A light pulse puts model emitters into their excited singlet state. They can fluoresce, cross to the triplet (rate constant $k_I$), return ($k_R$), or be lost without fluorescence from the singlet ($k_{nS}$) or the triplet ($k_{nT}$). Lifetimes and yields of the prompt and delayed light fix the product $P=k_Ik_R$. To separate the two rates, the method needs one more setting: an assumed $k_I$.

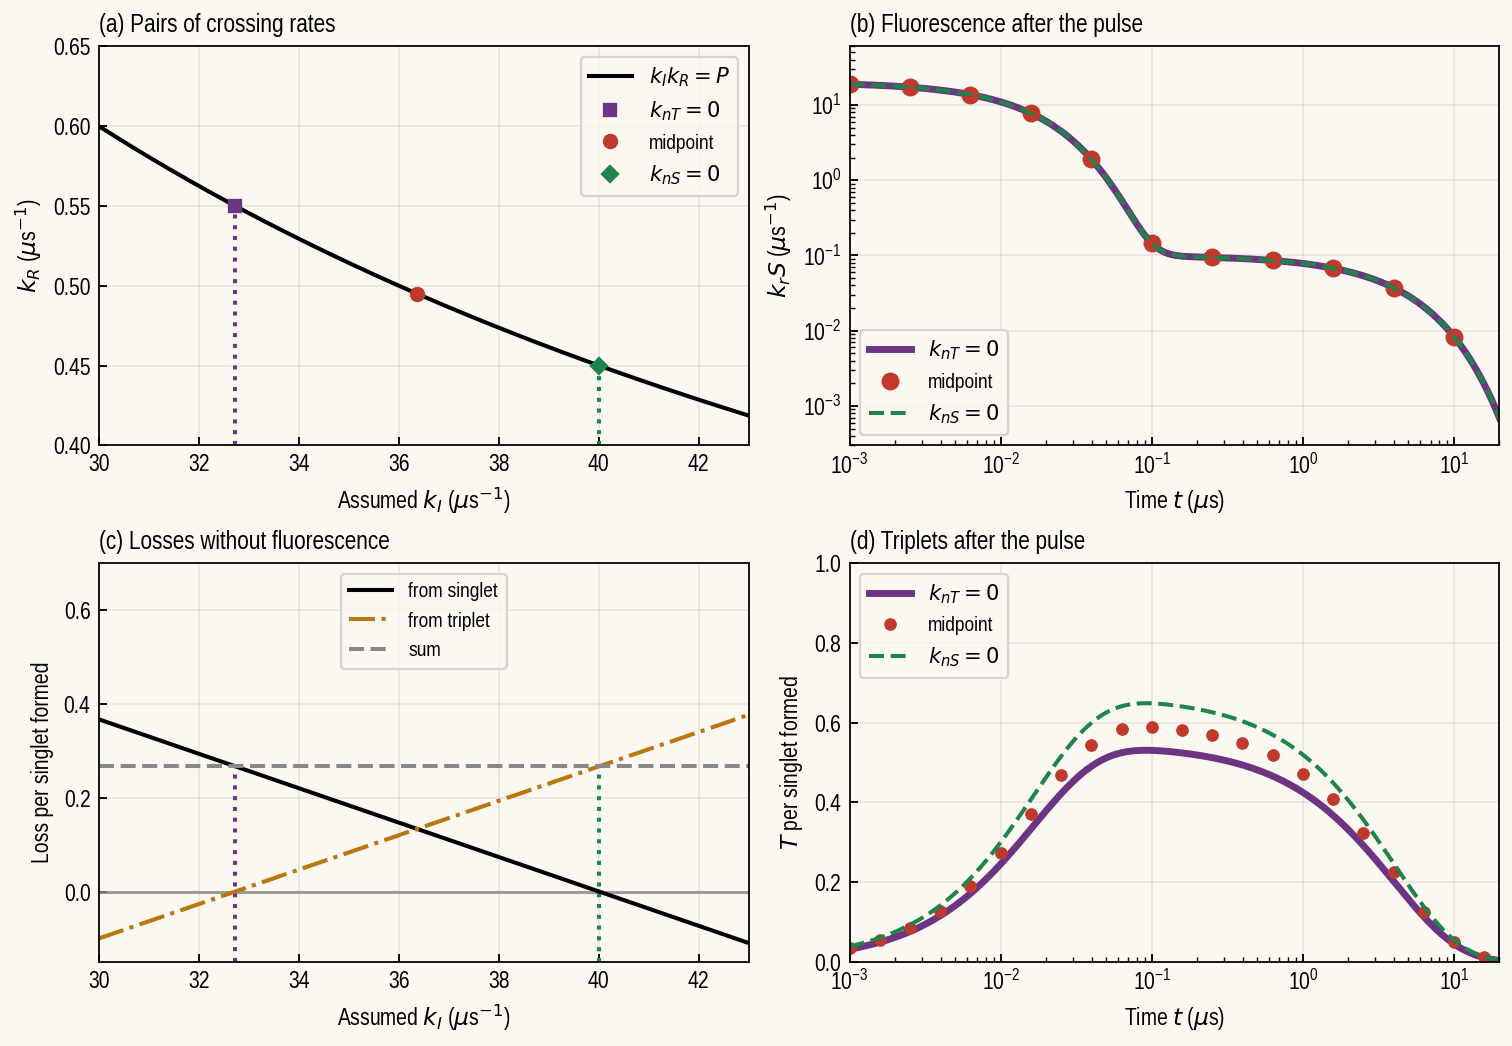

**Prediction:** suppose the detector is recalibrated and both yields come out 10% higher, with the lifetimes unchanged.

In (c), the dashed grey line lies near 0.27, so about 0.73 photons emerge per singlet formed. That becomes 0.81, and the grey line should drop to about 0.19. The orange line should stay put: at each assumed $k_I$, the triplet loss depends only on the decay's shape, which a common factor leaves alone.

Now lay a ruler across (c) at 0.19. Where it meets the orange line is the new upper limit of $k_I$, set by $k_{nS}=0$. The green diamond in (a) should slide along the unchanged black curve to that $k_I$, while the purple square stays fixed.

In (d), triplet population scales with $k_I$, so the green peak should sink to about 0.62. In (b), all three traces should rise by 10%, still coincident.